\section*{Hot electrons and the ionisation exponent: five annotated problems}

\textbf{Conventions.} The field strength is $E$, the electron charge is $-q$, and $F=qE$ is the size of the force. The angle $\theta$ is measured from the force, and $\mu=\cos\theta$. Energies $\varepsilon$ are counted from the bottom of an isotropic parabolic band of mass $m$, with speed $v=p/m$. The distribution $f$ is a density in momentum space, and the gas is uniform, steady and non-degenerate. Phonons have one energy $\hbar\omega$ and occupation $n=1/(e^{\hbar\omega/kT}-1)$ at lattice temperature $T$. A collision randomises the direction of motion. The mean free path $\lambda$ counts emission and absorption together and does not depend on $\varepsilon$. A prime means $d/d\varepsilon$.

\subsection*{Problem 1. What does the field do to the energy distribution?}

Write $f=f_0(\varepsilon)+f_1(\varepsilon)\mu$ and drop higher harmonics. Find $f_1$ and the number of electrons per unit time and volume that the field carries upward through energy $\varepsilon$.

\textbf{Solution.} The steady Boltzmann equation is $F\,\partial f/\partial p_z=C[f]$, with $z$ along the force. Electrons scattered into a state arrive equally from all directions, so they add nothing to the $\mu$ component. What remains of the collision term there is the loss $-vf_1\mu/\lambda$. The field term acting on $f_0$ is $Fv\mu f_0'$. Hence
\begin{equation}
f_1=-F\lambda f_0' .
\label{eq:f1}
\end{equation}
The upward flux is the flow through the momentum sphere of radius $p$:
\begin{equation}
J_F=2\pi p^2F\int_{-1}^{1}\mu\,(f_0+f_1\mu)\,d\mu
=\frac{4\pi p^2}{3}Ff_1=-\frac{4\pi p^2}{3}F^2\lambda f_0' .
\label{eq:JF}
\end{equation}

\emph{Comment on the square of the field.} The isotropic part $f_0$ drops out of the integral: as many electrons are slowed as are accelerated. The field first has to create the asymmetry $f_1\propto F$ and then acts on it. That gives $F^2$, and a diffusion in energy.

\subsection*{Problem 2. Where does the factor $2n+1$ come from?}

Find the downward flux due to phonons, and from it $f_0$ at high field. Take $\hbar\omega$ small compared with $\varepsilon$ and with the energy over which $f_0$ changes.

\textbf{Solution.} Let $g=4\pi p^2/v=4\pi mp$ be the momentum-space volume per unit energy. With a constant coupling $K$, an electron at $\varepsilon$ emits at the rate $K(n+1)g(\varepsilon-\hbar\omega)$ and absorbs at the rate $Kn\,g(\varepsilon+\hbar\omega)$. To leading order the total rate is
\begin{equation}
K(2n+1)g=\frac{v}{\lambda} .
\label{eq:lambda}
\end{equation}
Both $g$ and $v$ are proportional to $p$, so $\lambda$ is indeed independent of energy. The net number crossing $\varepsilon$ downward is
\begin{equation}
J_{\rm ph}=\int_{\varepsilon}^{\varepsilon+\hbar\omega}\!\!K g(y)g(y-\hbar\omega)
\left[(n+1)f_0(y)-nf_0(y-\hbar\omega)\right]dy .
\end{equation}
Expand about $\varepsilon$. The mean of $y-\varepsilon$ over the interval is $\hbar\omega/2$, and the first-order change of the product of the two $g$ averages to zero. With \eqref{eq:lambda},
\begin{equation}
J_{\rm ph}=\frac{4\pi p^2}{\lambda}\,\frac{\hbar\omega}{2n+1}
\left[f_0+\left(n+\tfrac12\right)\hbar\omega f_0'\right].
\label{eq:Jph}
\end{equation}
Without ionisation there is no net flux in energy, so $J_F=J_{\rm ph}$. The factor $p^2$ cancels, and $f_0\propto e^{-\varepsilon/kT_e}$ with
\begin{equation}
kT_e=(2n+1)\left[\frac{(qE\lambda)^2}{3\hbar\omega}+\frac{\hbar\omega}{2}\right]
\;\longrightarrow\;
\frac{(2n+1)(qE\lambda)^2}{3\hbar\omega}
\label{eq:Te}
\end{equation}
for $(qE\lambda)^2\gg\tfrac32(\hbar\omega)^2$.

\emph{Comment on energy balance.} Integrating the fluxes over energy gives the powers gained and lost. With $\langle v\rangle$ the mean speed in $f_0$, the drift velocity is $v_d=F\lambda\langle v\rangle/(3kT_e)$. The leading term of \eqref{eq:Jph} gives a mean loss of $\hbar\omega/(2n+1)$ per collision, so
\begin{equation}
F\,\frac{F\lambda\langle v\rangle}{3kT_e}=\frac{\langle v\rangle}{\lambda}\,\frac{\hbar\omega}{2n+1} .
\end{equation}
This is the high-field form of \eqref{eq:Te} again; $\langle v\rangle$ and the mass cancel.

\emph{Comment on warming the lattice.} The factor $2n+1$ in the numerator suggests that a warmer lattice makes hotter electrons. It does so at fixed $\lambda$. At fixed coupling $K$, however, \eqref{eq:lambda} gives $\lambda=\lambda_0/(2n+1)$, where $\lambda_0$ is the value for $n=0$. Then
\begin{equation}
kT_e=\frac{(qE\lambda_0)^2}{3\hbar\omega\,(2n+1)} ,
\label{eq:lam0}
\end{equation}
and warming the lattice cools the hot electrons.

\subsection*{Problem 3. In what sense is the exponential the main factor?}

Electrons above a threshold $E_{\rm th}$ ionise at the rate $v/\lambda_i$ with constant $\lambda_i$. Find the ionisation coefficient $\alpha$, the number of events per electron and unit drift length, to first order in $1/\lambda_i$.

\textbf{Solution.} To this order the undisturbed $f_0$ may be used. Since $gv=4\pi p^2\propto\varepsilon$,
\begin{equation}
\alpha=\frac{1}{v_d}\,\frac{\langle v\rangle}{\lambda_i}\,
\frac{\int_{E_{\rm th}}^{\infty}\varepsilon e^{-\varepsilon/kT_e}d\varepsilon}
{\int_{0}^{\infty}\varepsilon e^{-\varepsilon/kT_e}d\varepsilon}
=\frac{3kT_e}{qE\lambda\,\lambda_i}\,(1+x)\,e^{-x},
\qquad x=\frac{E_{\rm th}}{kT_e}.
\label{eq:alpha}
\end{equation}
The high-field form of \eqref{eq:Te} turns the exponent into
\begin{equation}
x=\left(\frac{E_0}{E}\right)^2,\qquad
E_0=\frac{1}{q\lambda}\sqrt{\frac{3\hbar\omega E_{\rm th}}{2n+1}} ,
\label{eq:E0}
\end{equation}
and makes the first factor of $\alpha$ proportional to $E$. The logarithmic slope is therefore
\begin{equation}
\frac{d\ln\alpha}{d\ln E}=2x+\frac{1-x}{1+x} .
\label{eq:slope}
\end{equation}
The term $2x$ comes from $e^{-x}$. The other term comes from the prefactor and lies between $-1$ and $1$ for every $x>0$. So $\alpha$ varies mainly as $e^{-(E_0/E)^2}$ when $x\gg1$.

\emph{Comment on the field window.} Equation \eqref{eq:f1} gives $f_1/f_0=qE\lambda/kT_e=3\hbar\omega/[(2n+1)qE\lambda]$, which must be small if higher harmonics are to be dropped. Together with $x\gg1$ this requires
\begin{equation}
\frac{3\hbar\omega}{2n+1}\ll qE\lambda\ll\sqrt{\frac{3\hbar\omega E_{\rm th}}{2n+1}} .
\label{eq:window}
\end{equation}
``High field'' thus has an upper end as well. The ratio of the two ends is $\sqrt{(2n+1)E_{\rm th}/3\hbar\omega}$, so the window requires $(2n+1)E_{\rm th}\gg3\hbar\omega$.

\subsection*{Problem 4. Is the term $\hbar\omega/2$ a valid correction?}

For $\varepsilon\gg kT_e$ and $\varepsilon\gg\hbar\omega$, find the slope of the tail with all harmonics kept. Compare it with \eqref{eq:Te} for $n\to0$.

\textbf{Solution.} Put $f=\varphi(\mu)e^{-\varepsilon/kT_e}$, where $kT_e$ now denotes the tail slope, and define $a=qE\lambda/kT_e$. The turning of $\mathbf p$ by the field enters with relative weight $kT_e/\varepsilon$ and drops out. Electrons arrive from $\varepsilon+\hbar\omega$ by emission and from $\varepsilon-\hbar\omega$ by absorption, so
\begin{equation}
(1-a\mu)\,\varphi(\mu)=S\bar\varphi,\qquad
S=\frac{(n+1)e^{-\hbar\omega/kT_e}+n\,e^{\hbar\omega/kT_e}}{2n+1},
\end{equation}
where $\bar\varphi$ is the angular average. Dividing by $1-a\mu$ and averaging over $\mu$ gives, for $0<a<1$,
\begin{equation}
S\,\frac{\operatorname{artanh}a}{a}=1 .
\label{eq:tail}
\end{equation}
Let $\rho=\hbar\omega/(qE\lambda)$, so that $\hbar\omega/kT_e=\rho a$. For $n\to0$ the logarithm of \eqref{eq:tail} reads $a^2/3+13a^4/90+\dots=\rho a$. Its solution is $a=3\rho\,(1-\tfrac{39}{10}\rho^2+\dots)$, or
\begin{equation}
kT_e=\frac{(qE\lambda)^2}{3\hbar\omega}\left[1+\frac{39}{10}\rho^2+O(\rho^4)\right].
\label{eq:corr}
\end{equation}
The leading term confirms the limit. The term $\hbar\omega/2$ in \eqref{eq:Te} supplies $\tfrac32\rho^2$; the missing $\tfrac{12}{5}\rho^2$ comes from the harmonics dropped in Problem 1. Both are of the same order, so keeping $\hbar\omega/2$ alone is inconsistent. Either both corrections are kept or neither.

The expansion of the tail equation \eqref{eq:tail} into \eqref{eq:corr} is illustrated for $n\to0$ by plotting $kT_e$, divided by its high-field limit, against $\rho$. Keeping $\hbar\omega/2$ alone leaves $kT_e$ below the solution of the tail equation throughout. The expansion with both corrections follows that solution at small $\rho$ and rises above it as $\rho$ grows.

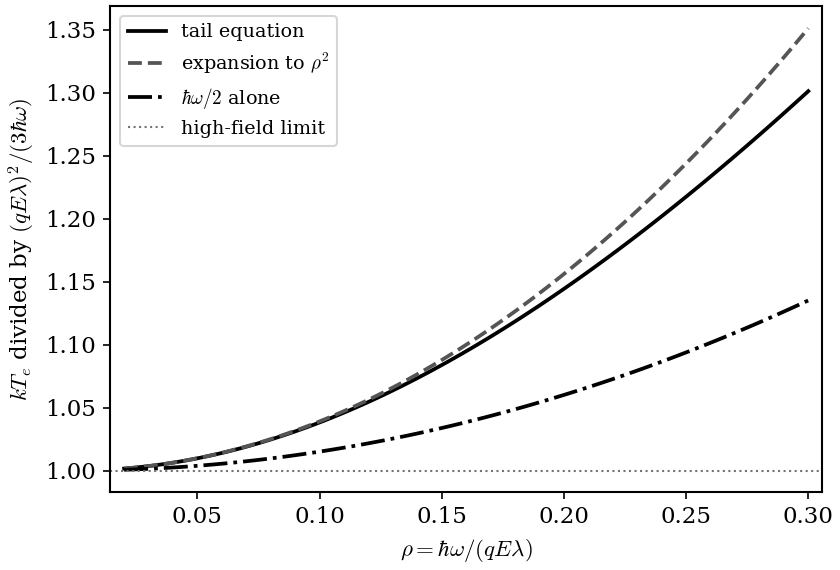

\subsection*{Problem 5. Electrons in a GaN model at 77 K}

Evaluate the exponent at fields of 0.2 and 0.25 V/nm. The model assumes $\hbar\omega=$ 90 meV, $\lambda=$ 3 nm at 77 K, and $E_{\rm th}=$ 1.5 $E_g$. The gap $E_g=$ 3.44 eV is a compiled value for 300 K (Wing 2021), and the model assumes it at 77 K too. The parabolic band is assumed to extend beyond the threshold.

\textbf{Solution.} At 77 K, $\hbar\omega/kT=$ 13.6, and $2n+1$ exceeds one by 2.6 × 10⁻⁶. Emission is thus nearly the whole of the scattering. The threshold is 5.16 eV, and \eqref{eq:E0} gives $E_0=$ 0.393 V/nm. The limit \eqref{eq:Te} and the tail equation \eqref{eq:tail} give:

\begin{center}
\begin{tabular}{lcc}
Field (V/nm) & 0.2 & 0.25 \\
\hline
$kT_e$ from the limit (eV) & 1.33 & 2.08 \\
$x=E_{\rm th}/kT_e$ from the limit & 3.87 & 2.48 \\
$f_1/f_0$ from the limit & 0.45 & 0.36 \\
$kT_e$ from the tail equation (eV) & 1.44 & 2.20 \\
$E_{\rm th}/kT_e$ from the tail equation & 3.57 & 2.35 \\
\end{tabular}
\end{center}

Between the two fields $e^{-x}$ grows by a factor of 4.03, and the full expression \eqref{eq:alpha} by 3.59. The unknown $\lambda_i$ cancels in this ratio. At the lower field the slope \eqref{eq:slope} consists of 7.74 from the exponential and −0.59 from the prefactor.

The limit puts $kT_e$ too low by 7.7\% at the lower field and by 5.2\% at the higher one, relative to the tail equation. The ends of the window \eqref{eq:window} differ by a factor of 4.4.

\emph{Comment on the cold lattice.} Now warm the lattice to 300 K with $K$, $\hbar\omega$ and $E_{\rm th}$ held fixed. By \eqref{eq:lam0} the exponent $x$ is multiplied by the ratio of the two values of $2n+1$, which is 1.063. In this model the cold lattice therefore has the smaller exponent. At 77 K it reads
\begin{equation}
x\simeq\frac{3\hbar\omega E_{\rm th}}{(qE\lambda_0)^2},\qquad
\alpha\propto E\,(1+x)\,e^{-x} .
\end{equation}